CURIE TEMPERATURE OF A WEAK ITINERANT FERROMAGNET: SOLUTION KEY

Question. A metallic alloy NiₓPt₁₋ₓ is modelled as a weak itinerant ferromagnet for x slightly above a critical composition x_c.
(a) Find the equation of state averaged over thermal spin fluctuations.
(b) Find the fluctuation amplitude at the Curie temperature.
(c) Find the Curie temperature T_C, its dependence on x, and the magnetisation below it.
(d) Evaluate the results for two model alloys.

CONVENTIONS AND PREMISES

SI units are used. M is the magnetisation, and B is the applied field conjugate to it, B = μ₀H, so that the energy density of the coupling is −M·B. The susceptibility is χ = dM/dB. Demagnetising fields and magnetic anisotropy are left out of the model.

P1. The slowly varying magnetisation u(r) has the free energy density
f = ½ a u² + ¼ b u⁴ + ½ c Σ (∂ᵢu_ν)²,
summed over the directions i and the components ν, with b > 0 and c > 0.

P2. Write u = M + m(r), where M is the uniform mean and m has zero average. Averages of products of three components of m are set to zero, as are averages of products of two different components.

P3. In the paramagnetic state, write y = 1/χ for the uniform inverse susceptibility. The susceptibility at wavevector q is given by
1/χ(q) = y + c q²,
and the modes are overdamped with relaxation rate
λ(q) = γ q [y + c q²].
The factor q expresses the damping of long-wavelength fluctuations by the conduction electrons.

P4. The zero-point part of the fluctuations is treated as a constant and is contained in a. The coefficients a, b, c and γ do not depend on temperature.

P5. The wavevector integral is extended to infinity. Part (d) bounds the contribution that this adds.

P6. T_C is the temperature at which y, followed downwards from the paramagnetic state, reaches zero.

PART (a): AVERAGED EQUATION OF STATE

Step 1. Setting the variation of the total free energy to zero gives the local equation
B = a u + b u² u − c ∇²u,
where u² is the squared length and the last factor u in the cubic term is the vector.

Step 2. Average the component along M. The gradient term averages to zero, because M is uniform and m has zero average. In the cubic term, with ∥ along M and ⊥1, ⊥2 across it,
u² u_∥ = [(M + m_∥)² + m_⊥1² + m_⊥2²] (M + m_∥).
Terms linear in m vanish on averaging, and the cubic averages vanish by P2. The quadratic terms leave
⟨u² u_∥⟩ = M³ + M [3⟨m_∥²⟩ + ⟨m_⊥1²⟩ + ⟨m_⊥2²⟩].
The 3 arises because (M + m_∥)³ contains 3M m_∥².

Step 3. In the paramagnetic state all three components have the same thermal variance A = ⟨m_ν²⟩. The bracket is then five times A. A change of A caused by a small M is even in M, so it does not enter the term linear in M. Therefore
y = 1/χ = a + 5bA. (1)

Step 4. At T = 0 the thermal variance is zero. With B = 0 and a < 0, the ordered solution of the averaged equation is
M₀² = −a/b. (2)

PART (b): THERMAL AMPLITUDE

Step 5. The overdamped response of P3 is χ(q,ω) = χ(q)/[1 − iω/λ(q)]. Its imaginary part is
Im χ = χ(q) ω λ(q)/[ω² + λ(q)²] = γ q ω/[ω² + λ(q)²],
because χ(q) λ(q) = γ q.

Step 6. The fluctuation–dissipation theorem for a system in thermal equilibrium gives the variance of one component. Its thermal part contains the Bose function n(ω) = 1/[exp(ħω/k_BT) − 1]:
A = ∫ d³q/(2π)³ (2ħ/π) ∫₀^∞ dω n(ω) Im χ(q,ω). (3)

Check of the prefactor: for k_BT much larger than ħλ(q), n may be replaced by k_BT/ħω. The frequency part then becomes
(2k_BT/π) ∫₀^∞ dω χ(q) λ/(ω² + λ²) = k_BT χ(q),
which is the classical equipartition result.

Step 7. At T_C, y = 0 and λ(q) = γ c q³. With d³q = 4πq² dq, equation (3) becomes
A = (ħγ/π³) ∫₀^∞ dω n(ω) ω ∫₀^∞ dq q³/[ω² + γ²c²q⁶].
The order of integration may be exchanged because the integrand is nowhere negative.

Step 8. Substitute q = (ω/γc)^(1/3) s. The inner integral becomes
(γc)^(−4/3) ω^(−2/3) ∫₀^∞ ds s³/(1 + s⁶).
With t = s⁶, the remaining integral is (1/6) ∫₀^∞ dt t^(−1/3)/(1 + t). The formula ∫₀^∞ dt t^(p−1)/(1 + t) = π/sin(πp), valid for 0 < p < 1, applies with p = 2/3 and gives
∫₀^∞ ds s³/(1 + s⁶) = π/(6 sin(2π/3)) = π/(3√3).

Step 9. The frequency integral now contains ω · ω^(−2/3) = ω^(1/3). With w = ħω/k_BT,
∫₀^∞ dω n(ω) ω^(1/3) = (k_BT/ħ)^(4/3) ∫₀^∞ dw w^(1/3)/(e^w − 1) = (k_BT/ħ)^(4/3) Γ(4/3) ζ(4/3).
Here Γ is the gamma function and ζ the Riemann zeta function. The last equality follows by expanding 1/(e^w − 1) in powers of e^(−w) and integrating term by term.

Step 10. Collecting the factors gives the critical amplitude
A_c(T) = κ ħγ [k_BT/(ħγc)]^(4/3), (4)
κ = Γ(4/3) ζ(4/3)/(3√3 π²) = 0.06270.
The amplitude calculated with the critical spectrum thus grows as T^(4/3).

PART (c): CURIE TEMPERATURE AND ITS CONSEQUENCES

Step 11. Set y = 0 in equation (1) and use equation (2):
0 = a + 5bA_c(T_C), hence A_c(T_C) = M₀²/5. (5)
The three components together therefore have ⟨m²⟩ = 3M₀²/5 at T_C.

Step 12. Insert equation (4) into equation (5) and raise both sides to the power 3/4:
k_BT_C/(ħγc) = [M₀²/(5κħγ)]^(3/4).
Multiplication by ħγc leaves the power 1 − 3/4 = 1/4 of ħγ:

k_BT_C = C c M₀^(3/2) (ħγ)^(1/4), C = (5κ)^(−3/4) = 2.387. (6)

This is the required result.

Step 13. The root is consistent with P6. For y ≥ 0, let A(T,y) be the amplitude from equation (3). A larger y increases λ(q) at every q > 0, so A(T,y) decreases with y. Hence the function y − 5bA(T,y) increases with y, from −5bA_c(T) at y = 0 to infinity. Equation (1) requires this function to equal a. A positive solution y exists, and is unique, if a > −5bA_c(T), which means T > T_C. As T falls to T_C, this solution reaches zero.

Step 14. Units. In Gaussian units the coupling energy density is −M·H, and the derivation is unchanged with H in place of B. Equation (6) therefore keeps its form and its constant C. Equal energies require M_G² = μ₀M²/(4π) and c_G = 4πc/μ₀. Equal relaxation rates require γ_G = μ₀γ/(4π).

Step 15. Composition. Near x_c, expand a to first order, a = −a₁(x − x_c) with a₁ > 0, and take b, c and γ as independent of x. Equation (2) gives
M₀² = (a₁/b)(x − x_c),
and equation (6) then gives
T_C ∝ M₀^(3/2) ∝ (x − x_c)^(3/4). (7)
If pressure p is the control parameter and a = −a₁(p_c − p), the same steps give T_C ∝ (p_c − p)^(3/4).

Step 16. Magnetisation below T_C. For B = 0 and M ≠ 0, divide the averaged equation of state by bM:
M² = M₀² − 3⟨m_∥²⟩ − 2⟨m_⊥²⟩,
where ⟨m_⊥²⟩ is the variance of one transverse component. As a closure, give every component the critical amplitude A_c(T). Since 5A_c(T) = M₀²(T/T_C)^(4/3),
M² = M₀² [1 − (T/T_C)^(4/3)]. (8)
In this closure M² is proportional to T_C^(4/3) − T^(4/3) at fixed composition, and M goes continuously to zero at T_C.

Step 17. Direction of the closure error. Suppose that each component in the ordered state has the spectrum of P3 with its own y ≥ 0. By the argument of step 13 its variance is at most A_c(T). The right-hand side of equation (8) is then a lower bound on M² for that ordered state.

PART (d): TWO MODEL Ni–Pt ALLOYS

The alloys are model systems, ferromagnetic for x > x_c. Alloy A has x − x_c = 0.02, and alloy B has x − x_c = 0.01. The following parameters are assumed:
– volume per atom Ω = 13 Å³;
– zero-temperature moment of alloy A, 0.06 μ_B per atom;
– stiffness c/μ₀ = 10000 Å²;
– damping μ₀ħγ = 0.04 meV Å.
Both alloys share Ω, c, γ and the ratio a₁/b.

Step 18. Magnetisation of alloy A. Dividing the moment per atom by Ω gives
M₀ = 4.28 × 10⁴ A/m.

Step 19. Curie temperature of alloy A. Inserting c = μ₀(c/μ₀) and ħγ = (μ₀ħγ)/μ₀ into equation (6) gives
k_BT_C = C (c/μ₀) (μ₀M₀²)^(3/4) (μ₀ħγ)^(1/4) = 2.49 meV,
T_C = 28.9 K.
The Gaussian parameters c_G = 1.26 × 10⁵ Å² and ħγ_G = 0.00318 meV Å lead to the same temperature.

Step 20. Alloy B. Since M₀ ∝ (x − x_c)^(1/2), its zero-temperature moment is 0.0424 μ_B per atom. Equation (7) gives the ratio of Curie temperatures
T_C(B)/T_C(A) = [0.01/0.02]^(3/4) = 0.595,
so T_C(B) = 17.2 K. Halving the distance from x_c lowers T_C by less than half.

x − x_c is varied in the plot of T_C from equation (7), with Ω = 13 Å³, c/μ₀ = 10000 Å² and μ₀ħγ = 0.04 meV Å held fixed, and a₁/b set by the moment of alloy A. The curve rises most steeply next to x_c and flattens further away. Alloy B therefore lies above the straight line that joins the origin to alloy A.

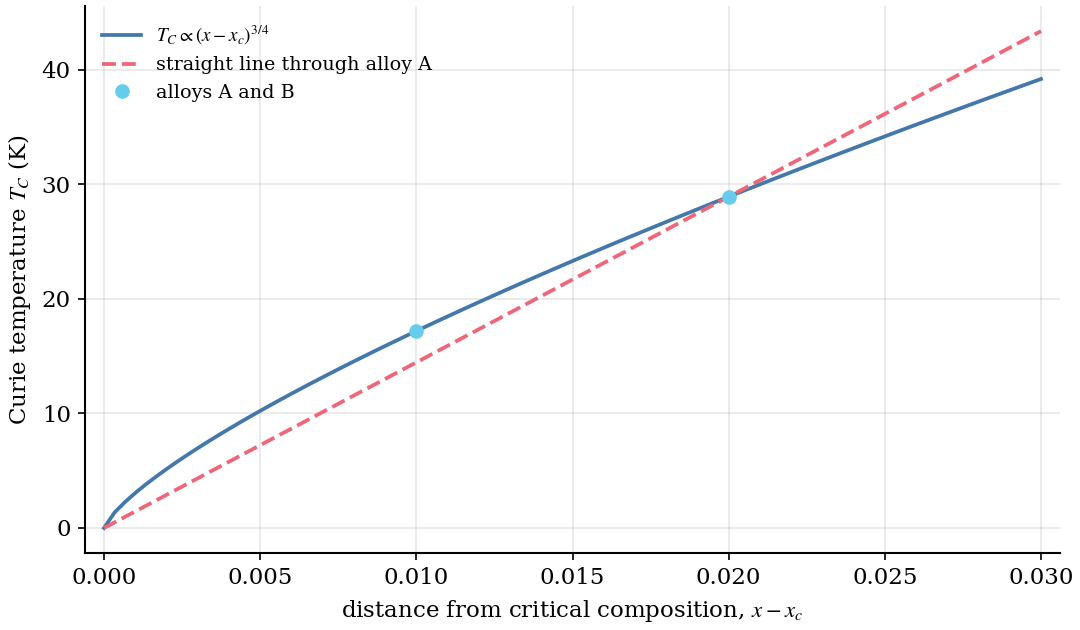

Step 21. Magnetisation at T = 10 K. This temperature lies below both Curie temperatures. Equation (8) gives
alloy A: M/M₀ = 0.870, or 0.0522 μ_B per atom;
alloy B: M/M₀ = 0.717, or 0.0304 μ_B per atom.

Step 22. Bound for P5. Take a sphere in wavevector space that holds one wavevector per atom. Its radius q_c satisfies
(4π/3) q_c³/(2π)³ = 1/Ω, hence q_c³ = 6π²/Ω.
For q > q_c, drop ω² from the denominator in step 7. This can only raise the integrand. With ∫₀^∞ dw w/(e^w − 1) = π²/6 and ∫ dq q^(−3) = 1/(2q_c²) from q_c to infinity, the contribution from outside the sphere is at most
(ħγ/12π) [k_BT/(ħγc)]² /q_c².
Division by equation (4) gives the largest possible fraction of A_c:
[k_BT/(ħγc q_c³)]^(2/3)/(12πκ).
For alloy A at T_C this is 0.52 percent. For alloy B at its lower T_C the fraction is smaller, because it varies as T^(2/3).

ANSWER

k_BT_C = C c M₀^(3/2) (ħγ)^(1/4) with C = 2.387, and T_C ∝ (x − x_c)^(3/4). With the assumed parameters, the model alloys have T_C = 28.9 K (A) and 17.2 K (B).